Dear colleague,

For a slab discharge of width $L$, the total pressure $P$ and the mean gas density $\langle n_g\rangle$ are tied together by

$$\langle n_g\rangle=\frac{P}{kT_g}\,G(b),\qquad G(b)=\frac{\pi\sqrt{1-b^2}}{4\arctan\sqrt{\dfrac{1+b}{1-b}}},\qquad b=\frac{n_0kT_e}{P}<1 .$$

Here $n_0$ is the plasma density at the midplane, $T_e$ the electron temperature and $T_g$ the gas temperature. Neither the width nor any collision rate appears. The derivation below shows why they cancel, and then turns the relation into a pressure for your sealed argon slab.

## Premises

The walls are at $x=\pm L/2$. Everything is steady, depends on $x$ alone and is symmetric about $x=0$. I use the following model.

1. The plasma is quasineutral up to the walls, with singly charged ions and density $n(x)$. The gas density is $n_g(x)$.
2. $T_e$ and $T_g$ are uniform. The ions are cold, so their pressure is set to zero.
3. Ions and neutrals exchange momentum through a force density $mK_{in}\,n\,n_g(u-v)$, where $m$ is the ion mass, $u$ the ion velocity, $v$ the neutral velocity and $K_{in}$ a constant rate coefficient. Inertia, viscosity, momentum transfer by ionization and electron friction are dropped.
4. Ionization creates $K_{iz}\,n\,n_g$ ions per unit volume and time, with $K_{iz}$ uniform because $T_e$ is. There is no recombination in the volume.
5. The neutrals are slow: $|v|\ll|u|$, so $u-v$ is replaced by $u$ in the ion flux.
6. The plasma density vanishes at the walls and is positive between them.

## Uniform total pressure

With $E$ the electric field and $e$ the elementary charge, the momentum balances of electrons, ions and neutrals are

$$0=-kT_e\frac{dn}{dx}-enE,$$

$$0=enE-mK_{in}nn_g(u-v),$$

$$0=-kT_g\frac{dn_g}{dx}+mK_{in}nn_g(u-v).$$

In their sum the electric force and the friction cancel, which leaves

$$n\,kT_e+n_g\,kT_g=P=\text{constant}.$$

Let $N=P/(kT_g)$. Since $n=0$ at the walls, $N$ is the gas density there. Dividing the pressure balance by $kT_g$ gives

$$n_g=N\left(1-b\,\frac{n}{n_0}\right).$$

At the midplane $n_g=N(1-b)$, so the condition $b<1$ says that some gas remains there.

## Diffusion in a gas of varying density

Adding the electron and ion balances and using premise 5 gives the ion flux

$$\Gamma=nu=-\frac{kT_e}{mK_{in}\,n_g}\frac{dn}{dx}.$$

Ion conservation reads

$$\frac{d\Gamma}{dx}=K_{iz}\,n\,n_g .$$

The gas density enters the first equation in the denominator and the second as a factor. Both disappear if position is measured by the amount of gas between the midplane and $x$:

$$\xi(x)=\int_0^x n_g(x')\,dx',\qquad \frac{d}{dx}=n_g\frac{d}{d\xi}.$$

This is a valid change of variable because $n_g>0$. At the midplane $n_g=N(1-b)>0$ and $\Gamma=0$ by symmetry. Moving outward, $\Gamma$ grows as long as $n_g$ is positive, so $n$ falls and $n_g$ rises from its positive starting value.

In the new variable,

$$\Gamma=-\frac{kT_e}{mK_{in}}\frac{dn}{d\xi},\qquad \frac{d\Gamma}{d\xi}=K_{iz}\,n .$$

Eliminating $\Gamma$ gives a linear equation with constant coefficients:

$$\frac{d^2n}{d\xi^2}+\kappa^2n=0,\qquad \kappa^2=\frac{mK_{in}K_{iz}}{kT_e}.$$

The symmetric solution is $n=n_0\cos(\kappa\xi)$. Because $n$ is positive inside the slab, the wall is at the first zero, $\kappa\xi=\pi/2$. The gas between midplane and wall is therefore $\pi/(2\kappa)$ per unit area, and dividing by $L/2$ gives

$$\langle n_g\rangle=\frac{\pi}{\kappa L}. \tag{1}$$

## Back to real distance

To eliminate $\kappa L$, write $\theta=\kappa\xi$. Then $dx=d\xi/n_g$ becomes

$$dx=\frac{d\theta}{\kappa N(1-b\cos\theta)},$$

and integration from midplane to wall yields

$$\frac{L}{2}=\frac{J}{\kappa N},\qquad J=\int_0^{\pi/2}\frac{d\theta}{1-b\cos\theta}. \tag{2}$$

Substitute $t=\tan(\theta/2)$, for which $d\theta=2\,dt/(1+t^2)$ and $\cos\theta=(1-t^2)/(1+t^2)$. The upper limit becomes $t=1$, and

$$J=\int_0^1\frac{2\,dt}{(1-b)+(1+b)t^2}=\frac{2}{\sqrt{1-b^2}}\arctan\sqrt{\frac{1+b}{1-b}} .$$

Equation (2) gives $\kappa L=2J/N$. Inserting this in (1),

$$\langle n_g\rangle=\frac{\pi N}{2J}=\frac{P}{kT_g}\,\frac{\pi\sqrt{1-b^2}}{4\arctan\sqrt{(1+b)/(1-b)}},$$

which is the stated relation. The rates and the width entered through the product $\kappa L$ alone, and that product has been eliminated.

## Two checks

**The profile in $x$.** Carrying the same integral to a general angle gives, with $s=\sqrt{1-b^2}\,\kappa Nx$,

$$\tan\frac{\theta}{2}=\sqrt{\frac{1-b}{1+b}}\,\tan\frac{s}{2}.$$

Inserting this in $\cos\theta=(1-t^2)/(1+t^2)$ yields the explicit profiles

$$\frac{n}{n_0}=\frac{b+\cos s}{1+b\cos s},\qquad \frac{n_g}{N}=\frac{1-b^2}{1+b\cos s}.$$

They satisfy the original equation in $x$,

$$\frac{d}{dx}\left(\frac{1}{n_g}\frac{dn}{dx}\right)=-\kappa^2\,n\,n_g,$$

as direct differentiation confirms.

**Small $b$.** The identity $\arctan\sqrt{(1+b)/(1-b)}=\pi/4+\tfrac12\arcsin b$ puts the factor in the form

$$G(b)=\frac{\pi\sqrt{1-b^2}}{\pi+2\arcsin b}=1-\frac{2b}{\pi}+O(b^2).$$

At $b=0$ the gas is uniform and $\langle n_g\rangle=N$. The first correction is $b$ times $2/\pi$, the mean of the cosine profile, as the pressure balance requires.

The plot below compares the full factor $G(b)$ with this linear approximation; no other parameter enters. The two agree closely at small $b$, but the full factor bends below the line and falls to zero at $b=1$, where the line still gives 0.36.

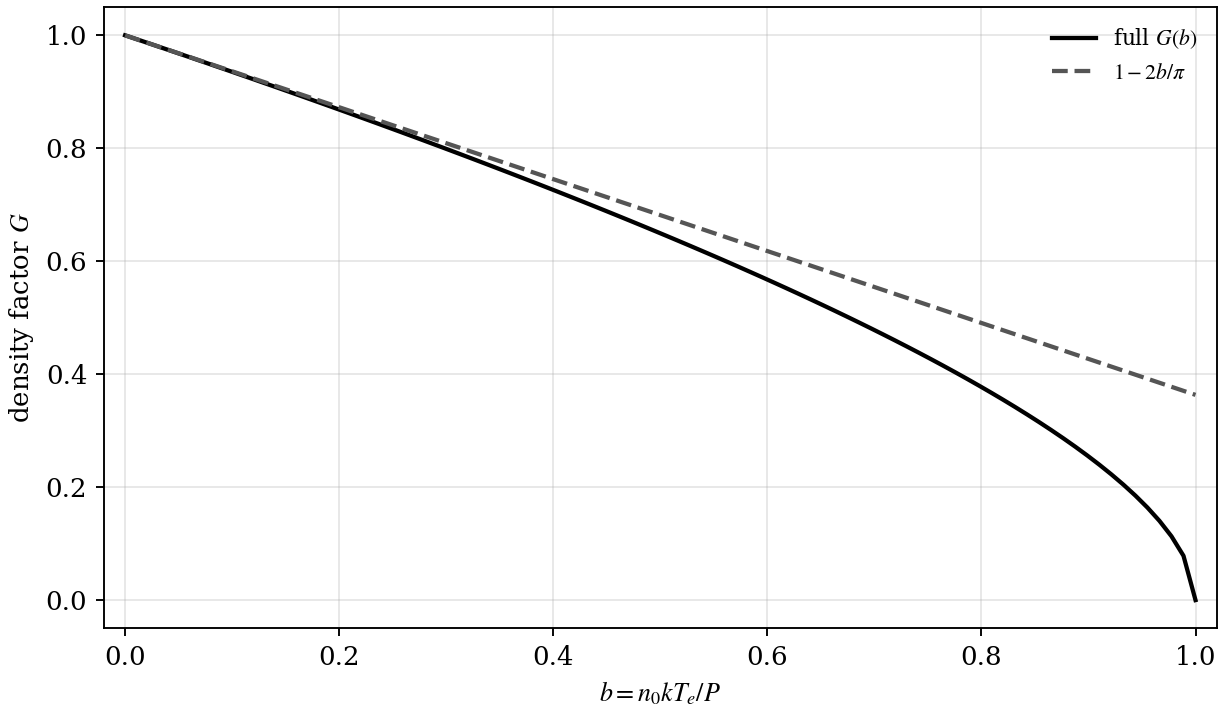

## Your sealed slab

Suppose that all the argon is inside the slab and that each ion reaching a wall returns as one atom. The mean number of atoms plus ions per volume then stays at its fill value $p_f/(kT_f)$, where $p_f$ and $T_f$ are the fill pressure and fill temperature. Averaging the pressure balance gives the mean ion density,

$$\langle n\rangle=\frac{P-\langle n_g\rangle kT_g}{kT_e}=\frac{P}{kT_e}(1-G).$$

Setting $\langle n_g\rangle+\langle n\rangle=p_f/(kT_f)$ and solving for $P$,

$$P=p_f\,\frac{T_g}{T_f}\,\frac{1}{G+(1-G)\,T_g/T_e}.$$

The fill pressure is 50 mTorr and $b=$ 0.2. I assume $T_g=T_f=$ 300 K, so that gas heating plays no part, and $kT_e=$ 3 eV. The width is taken to be the one that satisfies (1) at this electron temperature. The steps are:

- The density factor is $G=$ 0.8685.
- The total pressure with the plasma on is $P=$ 57.5 mTorr, higher than the fill pressure.
- The mean gas density is $\langle n_g\rangle=$ 1.61 × 10¹⁵ cm$^{-3}$, compared with $N=$ 1.85 × 10¹⁵ cm$^{-3}$ at the walls.
- The midplane plasma density is $n_0=bP/(kT_e)=$ 3.19 × 10¹² cm$^{-3}$.

Premise 5 can be checked with the same numbers. Adding the conservation laws for ions and neutrals shows that $nu+n_gv$ is constant, and symmetry makes it zero, so $|v/u|=n/n_g$. This ratio is largest at the midplane, where it equals

$$\frac{T_g}{T_e}\,\frac{b}{1-b}=\text{0.0022} .$$

In this model, then, the plasma raises the pressure of the sealed slab from 50 to 57.5 mTorr with no change in gas temperature.